## Problem: loss-free reflection of H₂ from Cu(111)

A molecule can trap on a surface after it has given energy to the lattice. The fraction that reflects without exchanging any phonon therefore limits the trapping probability.

A beam of H₂ strikes Cu(111). The data are:

| Quantity | Value |
|---|---|
| Beam energy $E$ | 60 meV |
| Angle of incidence $\varphi$, from the surface normal | 45° |
| Surface temperature $T_s$ | 300 K |
| Mass of H₂, $m$ | 2.016 amu |
| Mass of a Cu atom, $M$ | 63.546 amu |
| Bulk Debye temperature of Cu, $\Theta_b$ (compiled value, Wikipedia; temperature not stated) | 343 K |
| Well depth $D$ (assumed) | 30 meV |
| Ratio $r$ of surface to bulk mean-square displacement along the normal, at $T_s$ (assumed) | 2 |

Find:

(a) the loss-free specular fraction and the resulting limit on trapping;
(b) the fraction that would follow if the well were left out;
(c) the change in (a) when the high-temperature approximation is dropped.

**Model.** H₂ is a structureless particle that does not dissociate. The surface at rest is a flat, fully reflecting wall behind an attractive well. The well stays fixed and causes no reflection of its own. The wall follows the harmonic vibrations of the surface atoms, which stand still during one collision. The results belong to this model with its assumed $D$ and $r$.

## Solution

### Step 1: momentum transfer inside the well

The normal energy outside is $E\cos^2\varphi$. A flat surface conserves the momentum parallel to it, so the well adds all of $D$ to the normal energy before the molecule reaches the wall. The normal wave number there is

$$k_z=\frac{\sqrt{2m(E\cos^2\varphi+D)}}{\hbar}.$$

If the wall is displaced by $u$, the wave $e^{-ik_zz}+\rho\,e^{ik_zz}$ must vanish at $z=u$. This gives $\rho=-e^{-2ik_zu}$. The displacement thus enters through the phase $qu$, with

$$q=2k_z,\qquad q^2=\frac{8m(E\cos^2\varphi+D)}{\hbar^2}.$$

Adding $D$ to the normal energy is the Beeby correction.

### Step 2: the part without phonon exchange

The specular amplitude is the average of $-e^{-iqu_j}$ over the surface sites $j$. Its time correlation contains, for harmonic vibrations of zero mean, the terms

$$\langle e^{iqu_j(0)}e^{-iqu_l(t)}\rangle=e^{-q^2\langle u^2\rangle}\,e^{q^2\langle u_j(0)u_l(t)\rangle}.$$

Phonon exchange belongs to the time-dependent part, and loss-free reflection to the constant part. For a continuous phonon spectrum the displacement correlation decays to zero at long times, so the second factor tends to 1. The loss-free fraction is

$$f=e^{-2W},\qquad 2W=q^2\langle u^2\rangle.$$

### Step 3: mean-square displacement

A mode of angular frequency $\omega$ contributes $\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2kT_s}$, where $k$ is the Boltzmann constant. The Debye model weights the modes by $3\omega^2/\omega_D^3$ up to $\omega_D=k\Theta/\hbar$, where $\Theta$ is the surface Debye temperature. For $\hbar\omega_D\ll 2kT_s$ each contribution becomes $kT_s/(M\omega^2)$, and

$$\langle u^2\rangle=\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\,\frac{kT_s}{M\omega^2}\,d\omega=\frac{3\hbar^2T_s}{Mk\Theta^2}.$$

Multiplying by $q^2$ gives

$$\boxed{2W=\frac{24\,m\,(E\cos^2\varphi+D)\,T_s}{M\,k\,\Theta^2}}$$

### Step 4: numbers for (a)

Since the high-temperature $\langle u^2\rangle$ is proportional to $1/\Theta^2$ at fixed temperature, the surface value is $\Theta=\Theta_b/\sqrt r$ = 243 K.

The normal energy at the wall is $E\cos^2\varphi+D$ = 60 meV. The two factors of $2W$ are:

- $q$ = 15.2 Å⁻¹
- $\langle u^2\rangle$ = 0.0117 Å²

With $k$ = 0.08617 meV/K, the boxed formula reads

$$2W=\frac{24\,(2.016\ \mathrm{amu})(60\ \mathrm{meV})(300\ \mathrm{K})}{(63.546\ \mathrm{amu})(0.08617\ \mathrm{meV/K})(243\ \mathrm{K})^2}=2.70.$$

All units cancel. The loss-free fraction is $f=e^{-2W}$ = **0.0670**.

In this model a loss-free molecule leaves with its full energy $E$, so it cannot trap. The trapping probability is therefore at most $1-f$ = 0.933.

### Step 5: without the well, (b)

Setting $D=0$ gives $2W$ = 1.35 and a fraction of 0.259. This is 3.86 times the result of (a). The well speeds up the molecule before impact, which raises the momentum transfer and lowers the loss-free fraction.

### Step 6: full Debye integral, (c)

The surface displacement $\langle u^2\rangle$ is $r$ times the bulk one, whose Debye integral runs up to $\omega_b=k\Theta_b/\hbar$. Keeping the hyperbolic cotangent in this integral and substituting $y=\omega/\omega_b$ multiplies the bulk displacement, and with it $2W$, by

$$\frac{\Theta_b}{2T_s}\int_0^1 y\coth\!\left(\frac{\Theta_b y}{2T_s}\right)dy.$$

This factor is 1.036 here. It exceeds 1 because $x\coth x>1$ for $x>0$. The exponent becomes 2.80 and the loss-free fraction 0.0608, so the high-temperature formula overestimates the fraction by 10 %.

On cooling, the full Debye result levels off well below 1, while the high-temperature formula keeps rising towards 1, with or without the well. The curves show the loss-free fraction against surface temperature for $E$ = 60 meV and $\varphi$ = 45°, with $r$ = 2 kept at all temperatures and a well depth of 30 meV where the well is included. Towards high temperature the two results with the well approach each other, and leaving out the well raises the high-temperature result by a growing factor.

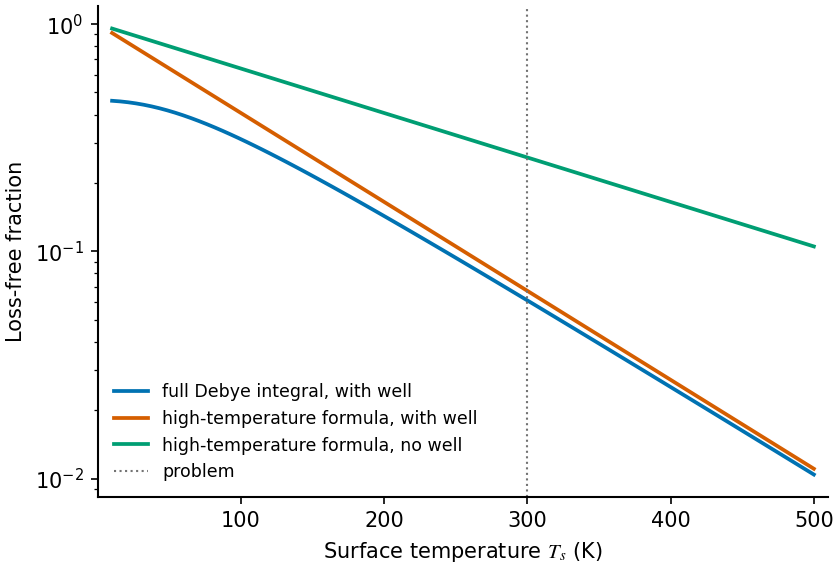

**Answers:** (a) $f$ = 0.0670, trapping at most 0.933; (b) 0.259; (c) $f$ falls to 0.0608.